# Predict how hydrogen leaves a carbon-doped GaAs base

**The question.** A p-type base is annealed at 450 °C. Hydrogen leaves through one perfect exit, and the other face is blocked. How does the slowest decay time $\tau$, in which that mode falls by a factor $e$, respond to each change below?

## Build the result

Let $n$ be the free-hydrogen density and $P$ the density of hydrogen–acceptor pairs. The premises are uniform acceptors $N_A\gg P$, no drift, and well-separated, perfectly capturing spheres of radius $r_c$. Steady diffusion to these spheres gives the capture rate $K=4\pi r_cDN_A$. With $v$ the dissociation rate per pair,

$$\partial_t n=D\,\partial_x^2n-Kn+vP,\qquad \partial_tP=Kn-vP .$$

Insert $n,P\propto\cos(kx)\,e^{-st}$ and eliminate $n$ and $P$:

$$s^2-(Dk^2+K+v)s+vDk^2=0,\quad\text{or}\quad Dk^2=s+\frac{Ks}{v-s}.$$

The second form has one root in $0<s<v$, which rises with $k$. The quadratic equals $-Kv<0$ at $s=v$, so its other root exceeds $v$. The smallest $k$ therefore gives the slowest decay. With $x=0$ blocked and $n=0$ at $x=L$, it is $k=\pi/(2L)$.

For strong retrapping, $K\gg v$ and $K\gg Dk^2$, the lower root becomes $s=vDk^2/K=D_{\rm eff}k^2$:

$$D_{\rm eff}=\frac{v}{4\pi r_cN_A},\qquad \tau=\frac{16\,r_cN_AL^2}{\pi v}.$$

## Set the baseline

The model base has $L=$ 100 nm and $N_A=$ 2 × 10¹⁹ cm⁻³. Assumed parameters are $r_c=$ 0.5 nm, $D=$ 10⁻⁸ cm²/s and $v=\nu e^{-E/k_BT}$, with $\nu=$ 10¹³ s⁻¹ and $E=$ 1.8 eV. Then $v=$ 2.85 s⁻¹ and $\tau=$ 178 s.

Before each answer, write down a sign and a factor. Each change starts from the baseline, with unmentioned parameters fixed.

### 1. Double the free diffusivity $D$

**Pause: does $\tau$ halve?**

*Reason.* Free hydrogen moves twice as fast but is recaptured twice as fast. $D$ cancels in the limiting result.

*Calculate.* The lower root of the full quadratic gives a decay time shorter by 0.0011 %.

The decay time levels off as $D$ increases, and the baseline lies well out on this plateau, where the full result meets the strong-retrapping limit. The curve shows $\tau=1/s$ from the lower root of the full quadratic, with $L=$ 100 nm, $N_A=$ 2 × 10¹⁹ cm⁻³, $r_c=$ 0.5 nm and the temperature of 450 °C held fixed. Toward the left $K$ is no longer large compared with $v$, and there a smaller $D$ does lengthen the decay.

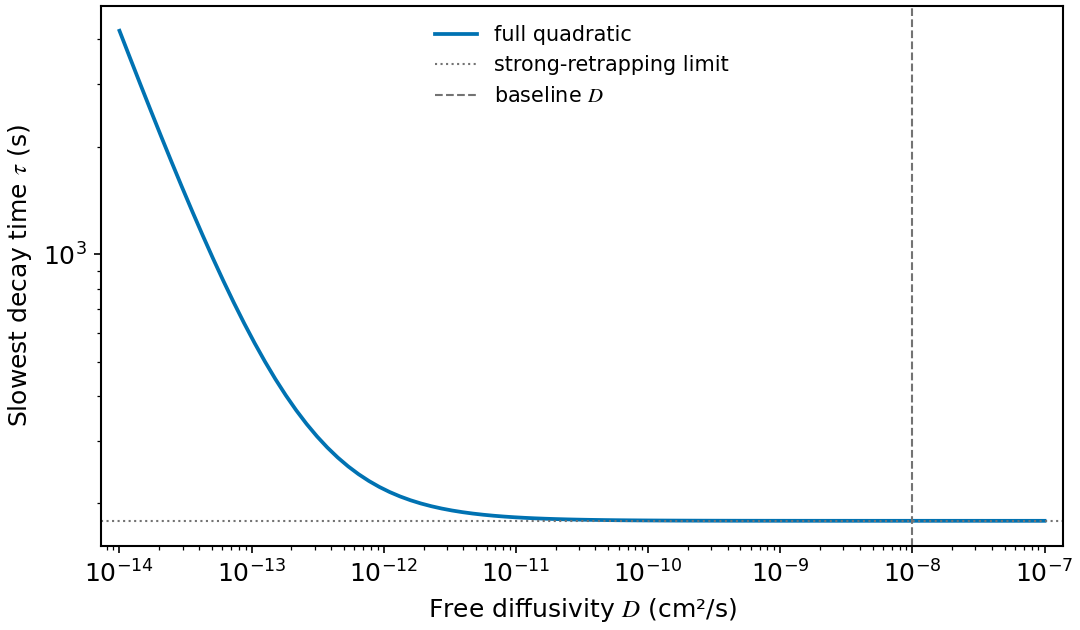

### 2. Open the blocked face

**Pause: two exits, so half the time?**

*Reason.* By symmetry, no flux crosses the midplane. Each half is a layer of thickness $L/2$ with one exit, so $\tau$ falls to one quarter.

*Calculate.* $\tau=$ 44.6 s.

### 3. Double $N_A$

**Pause: which way does $\tau$ move?**

*Reason.* Capture doubles while release per pair stays fixed. $D_{\rm eff}$ halves and $\tau$ doubles.

*Calculate.* $\tau=$ 357 s.

### 4. Halve $L$ at fixed sheet density $N_AL$

**Pause: does the quarter from $L^2$ survive?**

*Reason.* $N_A$ must double. Writing $\tau\propto(N_AL)L$ shows that $\tau$ halves.

*Calculate.* $\tau=$ 89.2 s.

### 5. Anneal at 470 °C

**Pause: which factor in $\tau$ carries the temperature?**

*Reason.* With $r_c$ held fixed, it is $v$. Pairs dissociate faster, so $\tau$ falls:

$$\frac{\tau_2}{\tau_1}=\exp\!\left[\frac{E}{k_B}\left(\frac1{T_2}-\frac1{T_1}\right)\right].$$

*Calculate.* The ratio is 0.460, giving $\tau=$ 82.0 s.

These times belong to the model with its assumed parameters.